# Melt threshold when conductivity falls as the solid heats

A laser pulse heats the flat surface of a solid whose thermal conductivity falls with temperature as

$$K(T)=\frac{A}{T-T_k}.$$

The problems below lead from this law to the fluence at which the surface reaches the melting temperature $T_m$.

**Premises and conventions**

- The solid fills $z\ge 0$, with $z$ measured inward from the surface. Heat flows along $z$ alone.
- Before the pulse the temperature is $T_0$ everywhere, with $T_k<T_0<T_m$. All temperatures are absolute.
- $C(T)$ is the heat capacity per unit volume. The diffusivity $D=K/C$ is constant.
- The pulse is rectangular: it starts at $t=0$, lasts for a time $\tau$ and delivers the incident fluence $F$ (energy per area). The reflectivity $R$ is constant.
- The absorbed energy enters as heat at $z=0$, and the surface loses none. During the pulse the absorbed flux is therefore
$$q=\frac{(1-R)F}{\tau}.$$
- The threshold $F_{th}$ is the smallest incident fluence that brings the surface to $T_m$. Latent heat does not enter, because the solid has not yet melted when the surface first reaches $T_m$.

Constant $D$ together with the law for $K$ fixes the heat capacity: $C(T)=A/[D(T-T_k)]$. In this model $K$ and $C$ fall in the same proportion.

## Problem 1: A variable that absorbs the changing conductivity

Define the Kirchhoff variable

$$\theta(T)=\int_{T_0}^{T}K(T')\,dT'.$$

Find $\theta(T)$ and its inverse, and give the value $\theta_m$ that belongs to $T_m$.

**Solution.** Substitute $s=T'-T_k$. The limits become $T_0-T_k$ and $T-T_k$, both positive, so

$$\theta=A\int_{T_0-T_k}^{T-T_k}\frac{ds}{s}=A\ln\frac{T-T_k}{T_0-T_k}.$$

Solving for $T$ gives

$$T=T_k+(T_0-T_k)\,e^{\theta/A}.$$

Since $K>0$, $\theta$ rises steadily with $T$. The surface reaches $T_m$ exactly when its $\theta$ reaches

$$\theta_m=A\ln X,\qquad X=\frac{T_m-T_k}{T_0-T_k}.$$

The unit of $A$ is W/m, and so is that of $\theta$. The initial state $T=T_0$ corresponds to $\theta=0$.

## Problem 2: The heat equation becomes linear

The temperature obeys

$$C(T)\frac{\partial T}{\partial t}=\frac{\partial}{\partial z}\!\left(K(T)\frac{\partial T}{\partial z}\right),\qquad -K\frac{\partial T}{\partial z}\Big|_{z=0}=q .$$

Rewrite the equation and its surface condition in terms of $\theta$.

**Solution.** The chain rule with $d\theta/dT=K$ gives

$$\frac{\partial\theta}{\partial z}=K\frac{\partial T}{\partial z},\qquad \frac{\partial\theta}{\partial t}=K\frac{\partial T}{\partial t}.$$

The right side of the heat equation is therefore $\partial^2\theta/\partial z^2$. The left side is $(C/K)\,\partial\theta/\partial t=(1/D)\,\partial\theta/\partial t$. Hence

$$\frac{\partial\theta}{\partial t}=D\frac{\partial^2\theta}{\partial z^2},\qquad -\frac{\partial\theta}{\partial z}\Big|_{z=0}=q,\qquad \theta(z,0)=0 .$$

The two premises do separate work. The Kirchhoff variable makes the conduction term and the surface condition linear for any positive $K(T)$. Constant $D$ then makes the time term linear as well. Solutions in $\theta$ can now be added and subtracted, although the temperatures themselves cannot.

## Problem 3: Surface response to a steady flux

Find $\theta(z,t)$ during the pulse, and its value at the surface.

**Solution.** Work first with the heat flux $\varphi=-\partial\theta/\partial z$. Differentiating the diffusion equation with respect to $z$ shows that $\varphi$ obeys the same equation. It equals $q$ at the surface and zero in the interior at $t=0$. The bounded solution is

$$\varphi(z,t)=q\,\mathrm{erfc}(\zeta),\qquad \zeta=\frac{z}{2\sqrt{Dt}}.$$

To confirm this, differentiate:

$$\frac{\partial\varphi}{\partial t}=\frac{q\,\zeta e^{-\zeta^2}}{\sqrt{\pi}\,t},\qquad \frac{\partial^2\varphi}{\partial z^2}=\frac{q\,\zeta e^{-\zeta^2}}{\sqrt{\pi}\,Dt}.$$

The first expression is $D$ times the second. Because $\theta$ vanishes deep inside the solid, integrating the flux from $z$ to infinity recovers $\theta$:

$$\theta(z,t)=\int_z^\infty\varphi\,dz'=2q\sqrt{Dt}\left[\frac{e^{-\zeta^2}}{\sqrt\pi}-\zeta\,\mathrm{erfc}(\zeta)\right].$$

The integral follows by parts from $d\,\mathrm{erfc}(s)/ds=-2e^{-s^2}/\sqrt\pi$. At the surface $\zeta=0$, and

$$\theta(0,t)=2q\sqrt{\frac{Dt}{\pi}}.$$

The Kirchhoff variable at the surface rises as $\sqrt t$. The surface temperature follows from the inverse in Problem 1:

$$T(0,t)=T_k+(T_0-T_k)\exp\!\left(\frac{2q}{A}\sqrt{\frac{Dt}{\pi}}\right).$$

## Problem 4: The threshold fluence

Show that the surface is hottest at the end of the pulse, and derive $F_{th}$.

**Solution.** The equation for $\theta$ is linear, so switching off the flux at $\tau$ is the same as adding a second flux $-q$ that starts at $\tau$. For $t>\tau$,

$$\theta(0,t)=2q\sqrt{\frac D\pi}\left(\sqrt t-\sqrt{t-\tau}\right)=2q\sqrt{\frac D\pi}\,\frac{\tau}{\sqrt t+\sqrt{t-\tau}} .$$

The denominator grows with time, so the surface cools after the pulse. During the pulse it warms. The maximum therefore lies at $t=\tau$, where

$$\theta(0,\tau)=2\,\frac{(1-R)F}{\tau}\sqrt{\frac{D\tau}{\pi}}=2(1-R)F\sqrt{\frac{D}{\pi\tau}} .$$

At threshold this maximum equals $\theta_m=A\ln X$. Solving for $F$ gives

$$\boxed{F_{th}=\frac{A}{1-R}\,\ln\!\left(\frac{T_m-T_k}{T_0-T_k}\right)\sqrt{\frac{\pi\tau}{4D}}}$$

The units agree: $A$ in W/m times $\sqrt{\tau/D}$ in s/m gives J/m².

Two consequences follow for process settings:

1. **Pulse length.** At fixed material parameters, $F_{th}\propto\sqrt\tau$. A pulse four times as long needs twice the fluence.
2. **Onset of melting.** If $F\ge F_{th}$, the surface reaches $T_m$ during the pulse at the time $t_m$ for which $2q\sqrt{Dt_m/\pi}=\theta_m$. Dividing this condition by the threshold condition gives
$$t_m=\tau\left(\frac{F_{th}}{F}\right)^2 .$$

## Problem 5: Temperature profile and energy balance at threshold

Find the temperature profile at $t=\tau$ for $F=F_{th}$. Check that the heat stored in the solid equals the absorbed fluence. Then find the peak surface temperature for a pulse below threshold.

**Solution.** Divide $\theta(z,\tau)$ by its surface value $\theta_m$:

$$\frac{\theta(z,\tau)}{\theta_m}=g(\zeta)=e^{-\zeta^2}-\sqrt\pi\,\zeta\,\mathrm{erfc}(\zeta),\qquad \zeta=\frac{z}{L},\quad L=2\sqrt{D\tau}.$$

Since $e^{\theta/A}=X^{g}$, the profile is

$$T(z,\tau)=T_k+(T_0-T_k)\,X^{\,g(z/L)} .$$

For the energy balance, the heat stored per volume is

$$\int_{T_0}^{T}C\,dT'=\frac1D\int_{T_0}^{T}K\,dT'=\frac{\theta}{D}.$$

With $\int_0^\infty g\,d\zeta=\sqrt\pi/4$, the heat stored per area is

$$\frac{\theta_m L}{D}\,\frac{\sqrt\pi}{4}=A\ln X\,\sqrt{\frac{\pi\tau}{4D}}=(1-R)F_{th}.$$

This is the absorbed fluence, so the factor in the threshold formula agrees with energy conservation.

Below threshold, the peak value of $\theta$ at the surface is $(F/F_{th})\,\theta_m$. The peak temperature is therefore

$$T_{peak}=T_k+(T_0-T_k)\,X^{F/F_{th}} .$$

At half the threshold fluence, $T_{peak}-T_k$ is the geometric mean of $T_0-T_k$ and $T_m-T_k$. This lies below their arithmetic mean, so the second half of the fluence raises the peak temperature by more than the first half does.

## Problem 6: What a calculation with frozen properties would give

Suppose $K$ and $C$ are both held at their initial values $K_0=A/(T_0-T_k)$ and $C_0=K_0/D$. Compare the resulting threshold $F_{fr}$ with $F_{th}$, and identify the material property that causes the difference.

**Solution.** With constant $K_0$ the Kirchhoff variable is $K_0(T-T_0)$. The diffusivity is unchanged, so Problem 4 applies with $\theta_m$ replaced by $K_0(T_m-T_0)$:

$$F_{fr}=\frac{K_0(T_m-T_0)}{1-R}\sqrt{\frac{\pi\tau}{4D}} .$$

Because $(T_m-T_0)/(T_0-T_k)=X-1$, the ratio is

$$\frac{F_{th}}{F_{fr}}=\frac{\ln X}{X-1}.$$

For $X>1$ we have $\ln X<X-1$, so freezing the properties overestimates the threshold. As $X\to1$ the ratio tends to 1, as it must for a small temperature rise.

The property behind the difference is the thermal effusivity $e=\sqrt{KC}$. Here $C=K/D$, so $e=K/\sqrt D$, and the threshold can be written as

$$F_{th}=\frac{\sqrt{\pi\tau}}{2(1-R)}\int_{T_0}^{T_m}e(T)\,dT .$$

Each interval of temperature costs fluence in proportion to the effusivity at that temperature. As the solid heats, $e$ falls and the next kelvin costs less. The fall of $K$ and the fall of $C$ both contribute to this saving.

## Problem 7: A germanium model under a nanosecond pulse

A rectangular pulse of 10 ns strikes a germanium model initially at 300 K. Find the threshold, the profile at threshold, the onset of melting at an incident fluence of 0.12 J/cm², and the effect of preheating to 600 K.

**Data.** The compiled conductivity of germanium is 58 W/(m K) (Ioffe Institute; temperature not stated). The model assigns this value to 300 K, which is an assumption. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $T_k$ | 50 K |
| $T_m$ | 1200 K |
| $D$ | 0.15 cm²/s |
| $R$ | 0.4 |

The results are those of this model and not measured properties of germanium.

**Solution.**

*Step 1: fix the conductivity law.* The value at $T_0$ gives

$$A=K(T_0)\,(T_0-T_k),$$

which is 14500 W/m. The temperature ratio $X$ is 4.60. At $T_m$ the conductivity has fallen to 12.6 W/(m K). The volumetric heat capacity implied by constant $D$ falls from 3.87 to 0.841 J/(cm³ K).

*Step 2: find the threshold.* The required Kirchhoff variable $\theta_m=A\ln X$ is 2.21 × 10⁴ W/m. The factor $\sqrt{\pi\tau/(4D)}$ is 0.0229 s/m. Their product is the absorbed threshold, 0.0506 J/cm². Division by $1-R$ gives the incident threshold:

**$F_{th}$ = 0.0844 J/cm².**

With properties frozen at their initial values, the result would be 0.199 J/cm². The ratio $F_{th}/F_{fr}$ is 0.424.

How does the error from freezing the properties grow as the surface gets hotter? The plot shows the incident fluence needed to bring the surface to each temperature up to $T_m$, for a pulse of 10 ns and an initial temperature of 300 K, with $A$, $T_k$, $D$ and $R$ held at the model's values. The two curves start together, but the frozen-property line keeps its slope while the full result flattens, so the gap widens all the way to $T_m$, where the curves give the two thresholds.

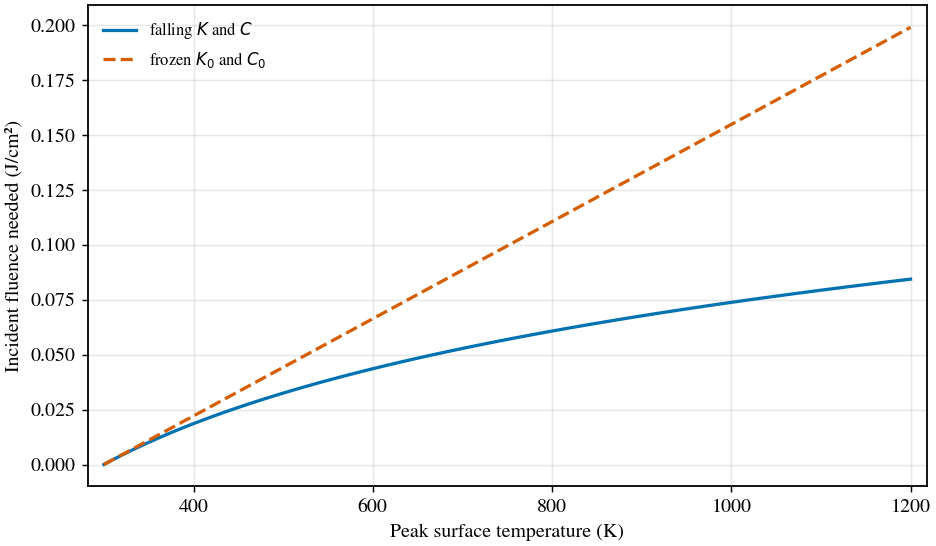

*Step 3: find the profile.* The diffusion length $L=2\sqrt{D\tau}$ is 775 nm. At the end of a threshold pulse, the formula of Problem 5 gives:

| Depth (nm) | Temperature (K) |
|---|---|
| 0 | 1200 |
| 100 | 882 |
| 300 | 554 |
| 1000 | 313 |

At half the threshold fluence, the peak surface temperature is 586 K.

*Step 4: find the onset of melting.* The stated fluence of 0.12 J/cm² exceeds $F_{th}$. The surface reaches $T_m$ at $t_m=\tau(F_{th}/F)^2$, which is 4.95 ns after the start of the pulse.

*Step 5: preheat the solid.* Keep $A$, $T_k$, $D$ and $R$ fixed and replace $T_0$ by 600 K in the logarithm. The threshold becomes 0.0408 J/cm², a fraction 0.483 of its former value. The temperature rise still needed is a fraction 0.667 of the original rise. The fluence falls by more than the temperature rise does, because preheating covers the interval in which the effusivity is highest.

*Step 6: trace the assumed parameters.* At fixed $A$, the threshold varies as $D^{-1/2}$ and as $1/(1-R)$. A fourfold larger assumed $D$ would halve the calculated threshold. A change in $T_m$ acts through the logarithm:

$$\frac{\partial F_{th}}{\partial T_m}=\frac{K(T_m)}{1-R}\sqrt{\frac{\pi\tau}{4D}} .$$

For this model, raising the assumed $T_m$ by one kelvin raises the threshold at the rate of 0.481 J/(m² K). The conductivity at $T_m$ sets this rate, so it is smaller than the corresponding rate at $T_0$ by the factor $X$.